# Tuned interdigital transducer: how many finger pairs, how much bandwidth

I want the number $N$ of finger pairs that gives a tuned interdigital transducer its widest band, and the width of that band, both in terms of the electromechanical coupling $K^2$.

**Model and conventions.** I replace the surface wave by a plane wave in a lossless bar of width $w$ and height $h$, with density $\rho$, stiffness $c$ at constant electric field, piezoelectric constant $e$ and permittivity $\varepsilon$ at constant strain. The wave speed at constant field is $v=\sqrt{c/\rho}$. The transducer consists of $2N$ sections of length $\ell$. In each section the applied voltage $V$ sets a uniform field $sV/h$ across the bar, with $s=+1,-1,+1,\dots$ from section to section. Outside the transducer $s=0$. One finger pair is one period of two sections, and the centre frequency $f_0$ is set by $\ell=\lambda_0/2=v/(2f_0)$. Amplitudes are peak values with time factor $e^{i\omega t}$. The coupling is

$$K^2=\frac{e^2}{c\,\varepsilon}.$$

This agrees with the surface-wave reading of $K^2$ as twice the fractional velocity change between a free and a shorted surface. With $D=0$ the bar has stiffness $c+e^2/\varepsilon=c(1+K^2)$, so its speed is higher by the fraction $K^2/2$ to first order in $K^2$.

## Problem 1. The admittance and its midband value

*Find the admittance of the transducer, and show that at $f_0$ its acoustic part is a pure conductance $G_0=8f_0C_sK^2N^2$, where $C_s$ is the static capacitance of one finger pair.*

**Solution.** The stress is $T=c\,\partial_x u-eE$, so the equation of motion reads

$$\rho\,\ddot u=c\,\partial_x^2u-e\,\partial_xE .$$

The field drives the bar where it jumps. I number the section boundaries $j=0,\dots,2N$ and write $a_j$ for the jump of $s$ there:

$$a_0=a_{2N}=1,\qquad a_j=2(-1)^j\ \text{ otherwise}.$$

With cross-section $wh$, the force on boundary $j$ is $F_j=-e\,w\,a_jV$.

A force $F$ on one plane of an infinite bar sends out two equal waves. Each side loads the plane with the mechanical impedance $Z=\rho v\,wh$, so the plane moves with velocity $F/(2Z)$. Adding the waves from all boundaries, with $\theta=k\ell=\pi f/f_0$, gives the velocity at boundary $j$:

$$v_j=\frac{1}{2Z}\sum_l F_l\,e^{-i\theta|j-l|}.$$

The current follows from $D=e\,\partial_xu+\varepsilon E$, integrated over the electrodes with the sign $s$ of each section:

$$I=i\omega\,\frac{2N\varepsilon w\ell}{h}\,V+e\,w\int s\,\partial_x\dot u\,dx .$$

The first term is the static capacitance $C_T=NC_s$, with $C_s=2\varepsilon w\ell/h=\varepsilon w\lambda_0/h$. In the second term I integrate by parts and obtain $-e\,w\sum_ja_jv_j$. Inserting $v_j$ gives

$$Y=i\omega C_T+G_0\,y(\theta),\qquad y(\theta)=\frac{1}{16N^2}\sum_{j,l}a_ja_l\,e^{-i\theta|j-l|},\qquad G_0=\frac{16N^2e^2w^2}{2Z}.$$

At $f_0$ we have $\theta=\pi$, and the exponential equals $(-1)^{j-l}$. This sign cancels the sign of $a_ja_l$, so the double sum becomes $\left(\sum_j|a_j|\right)^2$. The sum of the magnitudes is $2(2N-1)+2=4N$. Hence $y(\pi)=1$, which is real: the acoustic part has no susceptance at midband.

It remains to rewrite $G_0$. With $Z=\rho v\,wh$, $\lambda_0=v/f_0$ and $c=\rho v^2$,

$$G_0=\frac{8N^2e^2w}{\rho v h}=8N^2\,C_sf_0\,\frac{e^2}{\varepsilon\rho v^2}=8f_0C_sK^2N^2 .$$

As a power check, a single plane driven by $F$ receives the mean power $|F|^2/(4Z)$, the time average of force times velocity. This is what a conductance $e^2w^2/(2Z)$ absorbs when $|F|=e\,wV$.

The conductance grows as $N^2$ because the boundaries radiate in phase, while the capacitance grows as $N$. The electrical bandwidth rests on this difference.

## Problem 2. The acoustic bandwidth

*Find the conductance away from $f_0$, and from it the acoustic quality factor $Q_a$.*

**Solution.** The real part of the double sum is $|S|^2$ with $S=\sum_ja_je^{-ij\theta}$. Each section contributes a jump at its left end and the opposite jump at its right end, so $S$ is a geometric series:

$$S=(1-e^{-i\theta})\sum_{m=0}^{2N-1}(-e^{-i\theta})^m=\frac{(1-e^{-i\theta})(1-e^{-2iN\theta})}{1+e^{-i\theta}} .$$

I set $\theta=\pi+\delta$, where $\delta=\pi(f-f_0)/f_0$. Then $|S|=2\,|\sin N\delta|/|\tan(\delta/2)|$, and

$$\frac{G(f)}{G_0}=\left[\frac{\sin N\delta}{2N\tan(\delta/2)}\right]^2 .$$

For $|\delta|\ll1$ the tangent may be replaced by its argument. With $x=N\delta$,

$$\frac{G(f)}{G_0}\simeq\left(\frac{\sin x}{x}\right)^2,\qquad x=N\pi\,\frac{f-f_0}{f_0}.$$

The first nulls lie at $x=\pm\pi$. I define the acoustic band by the points halfway to them, $x=\pm\pi/2$, where the conductance has fallen to $4/\pi^2$ of its peak. The fractional width and the quality factor are then

$$b_a=\frac1N,\qquad Q_a=\frac{1}{b_a}=N .$$

A half-power definition changes the prefactor. Solving $(\sin x/x)^2=1/2$ gives a width $\kappa/N$ with $\kappa=$ 0.886. I keep $1/N$ and return to $\kappa$ in Problem 4.

## Problem 3. The electrical bandwidth

*A lossless inductor $L$ in parallel tunes out $C_T$ at $f_0$. Find the electrical quality factor $Q_e$ and the bandwidth it implies.*

**Solution.** Problem 1 showed that the acoustic susceptance vanishes at $f_0$, so the tuning condition is $\omega_0^2LC_T=1$ with $\omega_0=2\pi f_0$. To isolate the electrical limit I hold the acoustic admittance at its midband value $G_0$ and drive the circuit from an ideal current source. The quality factor is that of the transducer alone, without source conductance:

$$Q_e=\frac{\omega_0C_T}{G_0}=\frac{2\pi f_0NC_s}{8f_0C_sK^2N^2}=\frac{\pi}{4NK^2}.$$

With $u=f/f_0$, the power absorbed by $G_0$ is proportional to

$$\frac{1}{1+Q_e^2\,(u-1/u)^2}.$$

It falls to half where $u-1/u=\pm1/Q_e$. The two positive solutions are

$$u_\pm=\sqrt{1+\frac{1}{4Q_e^2}}\pm\frac{1}{2Q_e},$$

and their difference is $1/Q_e$. The electrical fractional bandwidth is therefore

$$b_e=\frac{1}{Q_e}=\frac{4NK^2}{\pi}.$$

More finger pairs widen the electrical band and narrow the acoustic one.

## Problem 4. The optimum

*Take the smaller of $b_a$ and $b_e$ as the usable bandwidth $b$. Find the $N$ that maximises it, and the maximum.*

**Solution.** The product of the two widths does not contain $N$:

$$b_ab_e=\frac1N\cdot\frac{4NK^2}{\pi}=\frac{4}{\pi}K^2.$$

The smaller of two positive numbers cannot exceed their geometric mean, and it reaches the mean when the numbers are equal. So $b\le K\sqrt{4/\pi}$, with equality at $Q_e=Q_a$:

$$\frac{\pi}{4NK^2}=N\quad\Longrightarrow\quad \boxed{N_{\rm opt}=\frac{1}{K}\sqrt{\frac{\pi}{4}},\qquad b_{\rm opt}=\frac{1}{N_{\rm opt}}=K\sqrt{\frac{4}{\pi}}}$$

Here $N$ is treated as continuous. Below $N_{\rm opt}$ the electrical width $b_e$ is the smaller one, and $b$ rises with $N$. Above it $b_a$ is the smaller one, and $b$ falls. The best integer is therefore one of the two neighbours of $N_{\rm opt}$.

The falling acoustic width and the rising electrical width cross at $NK=$ 0.886, where the smaller of the two reaches its maximum, $b/K=$ 1.13. Plotted are $b_a/K$ and $b_e/K$ against $NK$, with $N$ continuous. In these scaled variables the curves are the same for every coupling, so no parameter has to be fixed.

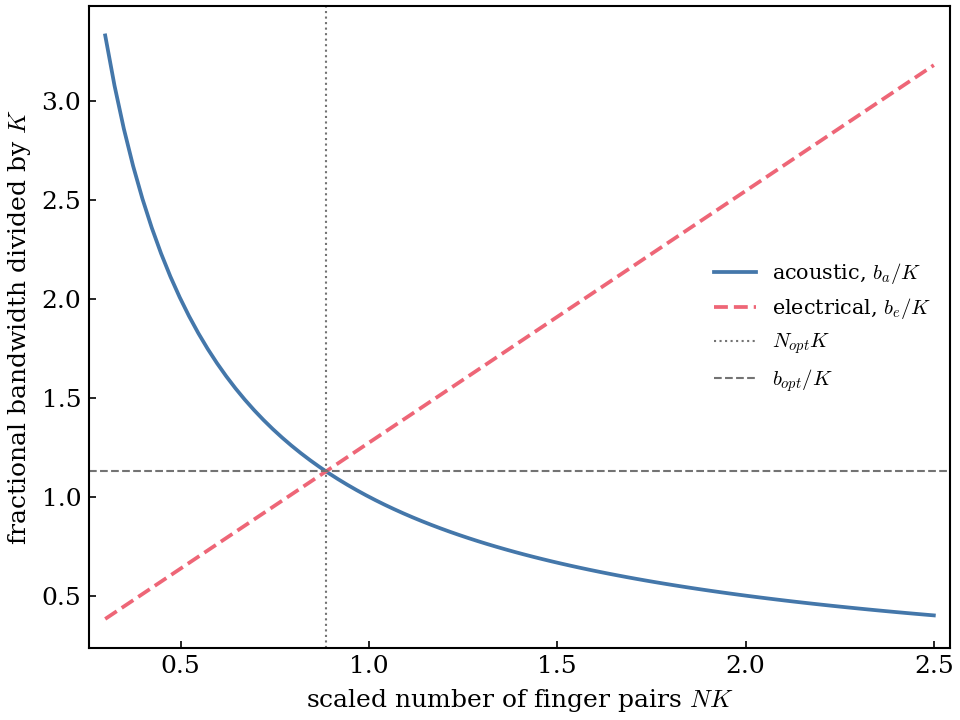

The prefactors depend on two conventions, and I can say how:

- With the half-power acoustic width $\kappa/N$, the condition becomes $\kappa/N=4NK^2/\pi$. Both $N_{\rm opt}$ and $b_{\rm opt}$ are then multiplied by $\sqrt\kappa=$ 0.941.
- If a source conductance equal to $G_0$ is counted in the electrical quality factor, $Q_e$ is halved. Then $N_{\rm opt}$ is divided by $\sqrt2$ and $b_{\rm opt}$ is multiplied by $\sqrt2$.

The scaling $N_{\rm opt}\propto1/K$ and $b_{\rm opt}\propto K$ is the same in each case.

## Problem 5. A second route, without a bandwidth convention

*So far I have ignored the acoustic susceptance away from $f_0$. Find its slope at $f_0$, and the $N$ for which it cancels the slope of the tuned capacitance.*

**Solution.** With $\theta=\pi+\delta$ we have $\sin(\theta m)=(-1)^m\sin(m\delta)$ for integer $m$. The signs cancel against those of $a_ja_l$ as before, and

$$\operatorname{Im}y=-\frac{1}{16N^2}\sum_{j,l}|a_j||a_l|\,\sin\!\big(|j-l|\,\delta\big).$$

To first order in $\delta$ I need $\sum_{j,l}|a_j||a_l||j-l|$. The weights $|a_j|$ are twice those of the trapezoidal rule on the points $0,\dots,M$ with $M=2N$.

1. For the inner sum the rule is exact, because $|j-l|$ is piecewise linear with its kink on a grid point. It gives $\tfrac12\left[j^2+(M-j)^2\right]$.
2. For the outer sum, the trapezoidal sum of $j^2$ is $M^3/3+M/6$, and the sum of $(M-j)^2$ is the same.
3. The two factors of 2 in the weights multiply the result by 4, so the double sum is $4(M^3/3+M/6)=32N^3/3+4N/3$.

Therefore

$$\operatorname{Im}y\simeq-\left(\frac{2N}{3}+\frac{1}{12N}\right)\delta .$$

The capacitance and the inductor together contribute, in units of $G_0$, the susceptance $Q_e(u-1/u)\simeq2Q_e\,\delta/\pi$. This has the opposite sign. The linear terms cancel when

$$\frac{2Q_e}{\pi}=\frac{2N}{3}+\frac{1}{12N}.$$

Inserting $Q_e=\pi/(4NK^2)$ and multiplying by $N/2$ gives $K^{-2}/4=N^2/3+1/24$, or

$$N_{\rm flat}=\sqrt{\frac{3}{4}\,\frac{1}{K^2}-\frac18}.$$

At this length the tuned transducer stays a pure conductance to first order around $f_0$. For $K^2\to0$ the ratio $N_{\rm flat}/N_{\rm opt}$ tends to $\sqrt{3/\pi}=$ 0.977. The crossing of the two quality factors thus nearly coincides with the point where the acoustic and the electrical susceptance compensate each other.

## Problem 6. The Y-Z LiNbO₃ case

*Apply the result to a model substrate for Y-Z LiNbO₃, with an assumed coupling $K^2$ of 4.8 percent. The centre frequency is 100 MHz, and the capacitance per finger pair is assumed to be 0.5 pF. Choose $N$, find the tuning elements, and check the band edges with the full admittance.*

**Solution.** All numbers here belong to the model with these parameters. The continuous optimum is

$$N_{\rm opt}=\frac{1}{K}\sqrt{\frac{\pi}{4}}=\ $$ 4.05, with a fractional bandwidth $b_{\rm opt}=$ 24.7 percent.

The susceptance criterion of Problem 5 gives $N_{\rm flat}=$ 3.94. For the integers around these values I find:

| $N$ | $b_a=1/N$ (percent) | $b_e=4NK^2/\pi$ (percent) | smaller of the two (percent) |
|---|---|---|---|
| 3 | 33.3 | 18.3 | 18.3 |
| 4 | 25 | 24.4 | 24.4 |
| 5 | 20 | 30.6 | 20 |

I choose $N=4$. Its usable width $b$ is the electrical one, 24.4 percent, or 24.4 MHz at this centre frequency.

The circuit values follow from Problems 1 and 3:

- electrical quality factor $Q_e=$ 4.09, next to $Q_a=4$;
- midband radiation resistance $1/G_0=$ 3260 Ω, in parallel with $C_T=$ 2 pF;
- parallel tuning inductance $L=1/(\omega_0^2C_T)=$ 1.27 μH.

For the check I connect a source of conductance $G_0$, which is matched at $f_0$. The fraction of the available power that goes into acoustic waves is

$$\tau(f)=\frac{4g}{(1+g)^2+\beta^2},\qquad g=\operatorname{Re}y,\qquad \beta=Q_e\left(u-\frac1u\right)+\operatorname{Im}y .$$

At $f_0$ we have $g=1$ and $\beta=0$, so $\tau=1$. At the band edges $u=1\pm b/2$ I evaluate the double sum for $y$ without expanding it:

- upper edge: $g=$ 0.413, $\beta=$ 0.317, $\tau=$ 0.788;
- lower edge: $g=$ 0.413, $\beta=$ −0.441, $\tau=$ 0.754.

At both edges more than half of the available power is still converted. The array is symmetric about its centre, so half of the converted power leaves in each direction.

For this model substrate the answer is four finger pairs and a fractional bandwidth of 24.4 percent, against the continuous optimum of 24.7 percent.